\section{Intermodal pulse splitting from coupling dispersion}

In a synchronous directional coupler of length $L$, the even and odd supermodes have group delays that differ by
\begin{equation}
T = 2L\left|\frac{d\kappa}{d\omega}\right|_{\omega_0},
\label{eq:T}
\end{equation}
where $\kappa(\omega)$ is the coupling coefficient and $\omega_0$ the carrier frequency. If $\kappa$ and the propagation constant of the guides are linear in frequency over the pulse spectrum, a pulse much shorter than $T$ leaves each output as two pulses, and its energy divides almost equally between the guides whatever the value of $\kappa(\omega_0)L$. This appendix derives these statements, a criterion for the splitting of a Gaussian pulse, and a bound on the effect of higher-order dispersion.

\subsection{Premises and conventions}

\begin{enumerate}
\item Two parallel guides are linear and lossless. Each carries one forward mode of one polarisation, and there are no backward waves.
\item The coupler is synchronous over the whole pulse spectrum: both guides have the same real propagation constant $\beta(\omega)$, which includes the shift that each guide suffers from the presence of the other.
\item The coupling coefficient $\kappa(\omega)$ is real, equal in both directions, constant for $0<z<L$ and zero elsewhere.
\item The two modes are power-orthogonal, so that the total energy is the sum of the energies in the guides.
\item The pulse enters guide 1 at $z=0$ with envelope $A(t)$ and finite energy. Guide 2 is empty there.
\end{enumerate}

The field amplitude in guide $j$ is $a_j(z,t)\,e^{-i\omega_0 t}$, with
\begin{equation}
a_j(z,t)=\int_{-\infty}^{\infty}\frac{d\Omega}{2\pi}\,\tilde a_j(z,\Omega)\,e^{-i\Omega t},
\qquad \Omega=\omega-\omega_0 .
\label{eq:fourier}
\end{equation}
A forward wave then varies as $e^{i\beta z-i\omega t}$. Amplitudes are normalised so that $|a_j|^2$ is the power in guide $j$. The input energy is
\begin{equation}
U=\int_{-\infty}^{\infty}|A(t)|^2\,dt=\int_{-\infty}^{\infty}\frac{d\Omega}{2\pi}\,|\tilde A(\Omega)|^2 .
\end{equation}

\subsection{Supermodes and transfer at one frequency}

Under these premises the amplitudes at each frequency obey the coupled-mode equations
\begin{equation}
\frac{d\tilde a_1}{dz}=i\beta\tilde a_1+i\kappa\tilde a_2,\qquad
\frac{d\tilde a_2}{dz}=i\kappa\tilde a_1+i\beta\tilde a_2 .
\label{eq:cmt}
\end{equation}
Their sum and difference decouple. With $\tilde s_\pm=(\tilde a_1\pm\tilde a_2)/\sqrt2$,
\begin{equation}
\frac{d\tilde s_\pm}{dz}=i\beta_\pm\tilde s_\pm,\qquad \beta_\pm(\omega)=\beta(\omega)\pm\kappa(\omega).
\label{eq:super}
\end{equation}
The amplitudes $\tilde s_+$ and $\tilde s_-$ belong to the even and odd supermodes. The input gives $\tilde s_\pm(0)=\tilde A/\sqrt2$, so each supermode receives half the energy. Propagation multiplies $\tilde s_\pm$ by $e^{i\beta_\pm L}$, and the return to the guide amplitudes yields
\begin{equation}
\tilde a_1(L)=\tilde A\,e^{i\beta L}\cos(\kappa L),\qquad
\tilde a_2(L)=i\tilde A\,e^{i\beta L}\sin(\kappa L).
\label{eq:transfer}
\end{equation}
At a single frequency the power therefore passes completely from one guide to the other over the transfer length $L_c=\pi/(2|\kappa|)$.

\subsection{Delay difference and output fields}

Let both functions be linear in $\Omega$ over the pulse spectrum:
\begin{equation}
\beta=\beta_0+\beta_1\Omega,\qquad \kappa=\kappa_0+\kappa_1\Omega,\qquad
\kappa_1=\left.\frac{d\kappa}{d\omega}\right|_{\omega_0}.
\label{eq:linear}
\end{equation}
The supermode phase is then
\begin{equation}
\beta_\pm L=(\beta_0\pm\kappa_0)L+\Omega\,t_\pm,\qquad t_\pm=(\beta_1\pm\kappa_1)L .
\end{equation}
In Eq.~\eqref{eq:fourier} the factor $e^{i\Omega t_\pm}$ replaces $A(t)$ by $A(t-t_\pm)$. Each supermode thus carries an undistorted copy of the pulse, delayed by $t_\pm$. The difference $|t_+-t_-|=2L|\kappa_1|$ is Eq.~\eqref{eq:T}. The common delay $\beta_1L$ cancels from it.

Writing the cosine and sine in Eq.~\eqref{eq:transfer} as exponentials gives the output fields
\begin{equation}
\begin{aligned}
a_1(L,t)&=\tfrac12e^{i\beta_0L}\left[e^{i\kappa_0L}A(t-t_+)+e^{-i\kappa_0L}A(t-t_-)\right],\\
a_2(L,t)&=\tfrac12e^{i\beta_0L}\left[e^{i\kappa_0L}A(t-t_+)-e^{-i\kappa_0L}A(t-t_-)\right].
\end{aligned}
\label{eq:fields}
\end{equation}
Both outputs contain both copies, each with half the input amplitude and hence a quarter of the input energy. The outputs differ in the relative sign of the copies.

Suppose that $A(t)$ vanishes outside an interval of duration $D<T$. The copies then do not overlap, the cross terms in the powers vanish, and
\begin{equation}
|a_1(L,t)|^2=|a_2(L,t)|^2=\tfrac14|A(t-t_+)|^2+\tfrac14|A(t-t_-)|^2 .
\label{eq:disjoint}
\end{equation}
Two separate pulses leave each guide. The phase $\kappa_0L$, which sets the division of a monochromatic wave, has dropped out.

\subsection{Loss of the energy exchange}

For overlapping copies, the energy shares follow from Eq.~\eqref{eq:transfer}. Let $\eta_j$ be the fraction of $U$ that leaves guide $j$. Then
\begin{equation}
\eta_1=\frac1U\int\frac{d\Omega}{2\pi}|\tilde A|^2\cos^2(\kappa L)
=\frac12+\frac12\,\mathrm{Re}\left[e^{2i\kappa_0L}C(2\kappa_1L)\right],
\qquad \eta_2=1-\eta_1,
\label{eq:eta}
\end{equation}
where the identity $\cos^2\theta=(1+\cos2\theta)/2$ has been used and
\begin{equation}
C(s)=\frac1U\int\frac{d\Omega}{2\pi}|\tilde A|^2e^{i\Omega s}
=\frac1U\int A^*(t)A(t-s)\,dt .
\label{eq:C}
\end{equation}
The second form is Parseval's theorem. The function $C$ is the normalised autocorrelation of the envelope. Since $|\tilde A|^2$ is integrable, the Riemann--Lebesgue lemma gives $C\to0$ as $T\to\infty$, and both shares tend to one half.

Equation~\eqref{eq:eta} also shows how the exchange is lost. The factor $\cos^2(\kappa_0L+\kappa_1L\Omega)$ is a fringe pattern in frequency with period $2\pi/T$ in $\Omega$. The exchange at each frequency proceeds along the coupler at the rate set by $\kappa(\omega)$, and the pulse energy averages over the frequencies.

Now take the unchirped Gaussian
\begin{equation}
A(t)=A_0e^{-t^2/(2\tau^2)},\qquad \tau_F=2\tau\sqrt{\ln2},
\label{eq:gauss}
\end{equation}
with real $A_0$, where $\tau_F$ is the full width at half maximum of the power. Completing the square,
\begin{equation}
t^2+(t-s)^2=2\left(t-\frac s2\right)^2+\frac{s^2}{2},
\end{equation}
gives $C(s)=e^{-s^2/(4\tau^2)}$, which is real. Therefore
\begin{equation}
\eta_{1,2}=\tfrac12\left[1\pm V\cos(2\kappa_0L)\right],\qquad
V=e^{-T^2/(4\tau^2)}=2^{-(T/\tau_F)^2}.
\label{eq:V}
\end{equation}
The visibility $V$ is the amplitude of the exchange relative to that of a monochromatic wave. It equals 1 when $\kappa_1=0$ and has fallen to $1/e$ at the length
\begin{equation}
L_w=\frac{\tau}{|\kappa_1|}.
\label{eq:Lw}
\end{equation}

\subsection{When a Gaussian pulse splits}

Define
\begin{equation}
x=\frac{t-\beta_1L}{\tau},\qquad d=\frac{T}{2\tau},\qquad q_1=\cos(2\kappa_0L),\qquad q_2=-q_1 .
\end{equation}
Inserting Eq.~\eqref{eq:gauss} in Eq.~\eqref{eq:fields} gives the output power relative to the input peak,
\begin{equation}
P_j(x)=\frac{|a_j|^2}{A_0^2}=\tfrac12e^{-x^2-d^2}\left[\cosh(2xd)+q_j\right].
\label{eq:P}
\end{equation}
This function is even in $x$, so it suffices to study $x>0$. Dropping the index $j$ and setting $y=2xd$, its derivative is
\begin{equation}
\frac{dP}{dx}=e^{-x^2-d^2}(\cosh y+q)\,y\,d\left[\frac{h(y)}{y}-\frac{1}{2d^2}\right],\qquad
h(y)=\frac{\sinh y}{\cosh y+q}.
\label{eq:dP}
\end{equation}
The sign of the bracket decides whether $P$ rises or falls. The ratio $h/y$ decreases strictly for $y>0$, as the derivatives
\begin{equation}
h'=\frac{1+q\cosh y}{(\cosh y+q)^2},\qquad
h''=\frac{\sinh y\,(q^2-2-q\cosh y)}{(\cosh y+q)^3}
\label{eq:h2}
\end{equation}
show in three cases:
\begin{itemize}
\item For $0\le q\le1$, $h''<0$. A strictly concave function with $h(0)=0$ has a strictly decreasing ratio $h/y$.
\item For $-1<q<0$, $h''<0$ as long as $\cosh y<1/|q|$, because then $|q|\cosh y<1<2-q^2$. The ratio decreases there for the same reason. At larger $y$, $h'\le0$ while $h>0$, and the ratio decreases again.
\item For $q=-1$, $h=\coth(y/2)$ is positive and decreasing, and so is $h/y$.
\end{itemize}
The ratio starts from $1/(1+q)$ at $y\to0$, which is infinite for $q=-1$, and tends to zero at large $y$. If its initial value exceeds $1/(2d^2)$, the bracket changes sign once, from positive to negative. The power then has one maximum at positive $x$, its mirror image at negative $x$, and a minimum between them. Otherwise it has a single maximum at $x=0$. Output $j$ is thus double-peaked if and only if
\begin{equation}
T^2>2\tau^2(1+q_j).
\label{eq:split}
\end{equation}
Since $q_j\le1$, the condition $T>2\tau$ ensures that both outputs are double-peaked for every value of $\kappa_0L$. At the other extreme, $q_j=-1$, the output is dark at the carrier frequency and is double-peaked for every $T>0$. Two peaks in that output alone therefore do not imply that the exchange has washed out; the measure of that is $V$.

\subsection{Bound on higher-order dispersion}

The linear form \eqref{eq:linear} can be replaced by a weaker premise: $|d^2\beta_\pm/d\omega^2|\le B$ over the pulse spectrum. By Taylor's theorem, each supermode phase then departs from its linear form by at most $BL\Omega^2/2$. Let $\delta\tilde a_j$ be the resulting change of the output amplitude. The map from supermode to guide amplitudes is unitary, each supermode carries half the energy, and $|e^{i\theta}-e^{i\theta'}|\le|\theta-\theta'|$ for real phases. Hence
\begin{equation}
\frac1U\sum_{j}\int\frac{d\Omega}{2\pi}|\delta\tilde a_j|^2
\le\left(\frac{BL}{2}\right)^2\langle\Omega^4\rangle\equiv\varepsilon^2,
\label{eq:eps}
\end{equation}
where the average is weighted with $|\tilde A|^2$. For the Gaussian, $|\tilde A|^2\propto e^{-\Omega^2\tau^2}$, so that $\langle\Omega^2\rangle=1/(2\tau^2)$, $\langle\Omega^4\rangle=3/(4\tau^4)$ and
\begin{equation}
\varepsilon=\frac{\sqrt3\,BL}{4\tau^2}.
\end{equation}

Consider the energy that leaves one guide within a chosen time window, as a fraction of $U$. Its square root is a norm, which by the triangle inequality changes by at most $\varepsilon$. The norm is at most 1 with and without the correction, so the fraction itself changes by at most $2\varepsilon$.

For the whole output of a guide there is a sharper bound. Since $\kappa=(\beta_+-\beta_-)/2$, its second derivative is also bounded by $B$. The argument $2\kappa L$ in Eq.~\eqref{eq:eta} changes by at most $BL\Omega^2$, and
\begin{equation}
|\delta\eta_j|\le\tfrac12BL\langle\Omega^2\rangle=\frac{BL}{4\tau^2}.
\label{eq:deta}
\end{equation}

\subsection{Numerical illustration}

Consider Gaussian pulses of $\tau_F=$ 1~ps in a model silicon nitride coupler of length $L=$ 10~mm. The model has an assumed transfer length $L_c=$ 0.04~mm at the carrier frequency, an assumed coupling dispersion $|\kappa_1|=$ 0.15~ps/mm and an assumed curvature bound $B=$ 1~ps$^2$/m. The results below belong to this model.

The coupler is 250 transfer lengths long. This is an even integer, so $\cos(2\kappa_0L)=1$ and a monochromatic wave at the carrier frequency leaves entirely through guide 1. For the pulse, Eq.~\eqref{eq:T} gives
\begin{equation}
T=2L|\kappa_1|=\text{3~ps},
\end{equation}
while $2\tau=$ 1.20~ps. The condition $T>2\tau$ is met, and both outputs are double-peaked. In the linear model the peaks are 3.00~ps apart in guide 1 and 3.00~ps apart in guide 2.

The visibility is $V=$ 0.00195, and Eq.~\eqref{eq:V} gives the shares $\eta_1=$ 0.501 and $\eta_2=$ 0.499. The exchange falls to $1/e$ of its monochromatic amplitude after $L_w=$ 4.00~mm, or 100 transfer lengths. With the curvature bound \eqref{eq:deta} included, each share lies within 0.00791 of one half.

The coupler length $L$ is varied in the plot of the limits $(1\pm V)/2$ between which the share $\eta_1$ oscillates in the linear model, with $\tau_F=$ 1~ps and $|\kappa_1|=$ 0.15~ps/mm held fixed. The limits start at 1 and 0, where the exchange is complete, and close in on one half as the coupler becomes longer. At the marked length $L_w$ their separation has fallen to $1/e$.

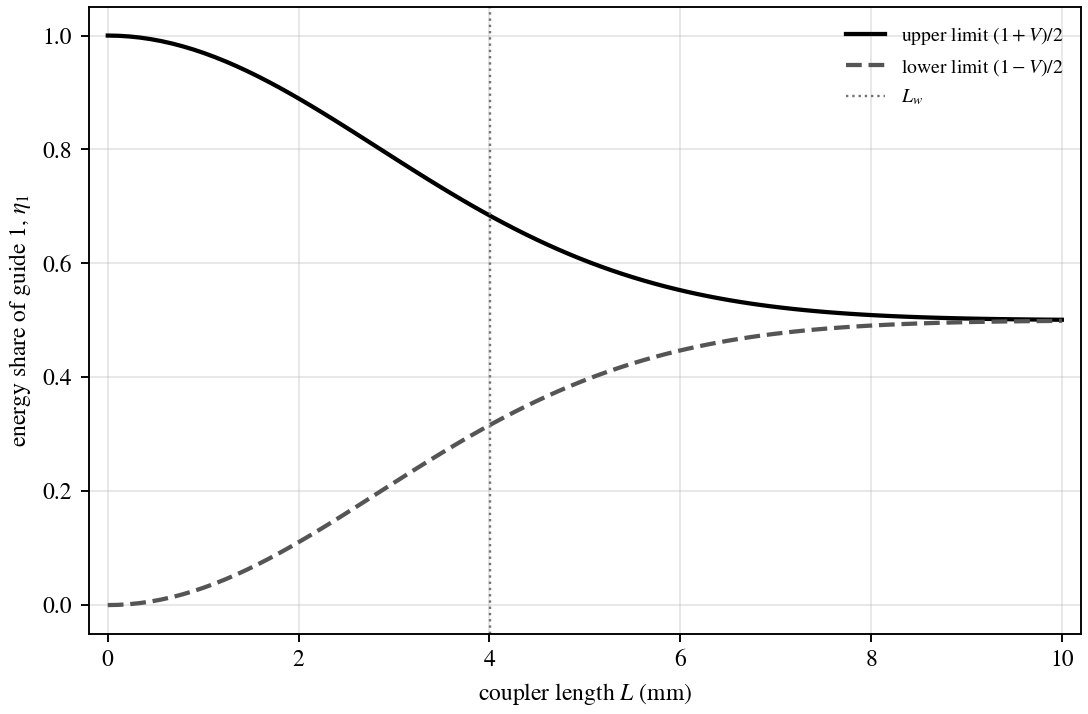

The splitting also survives the curvature. Take three adjacent time windows of width $T/2$, centred on the mean delay $\beta_1L$ and on the two supermode delays. In the linear model, the central window holds a fraction 0.0202 of the input energy in guide 1 and 0.0184 in guide 2. Each outer window holds 0.231 in guide 1 and 0.231 in guide 2. Here $2\varepsilon=$ 0.0240. Even if curvature raises the central fraction and lowers an outer one by this full amount, the central window in each guide holds less energy than either neighbour. Each output of the model coupler therefore delivers two pulses, and the two guides share the energy almost equally, although a monochromatic wave would leave through guide 1 alone.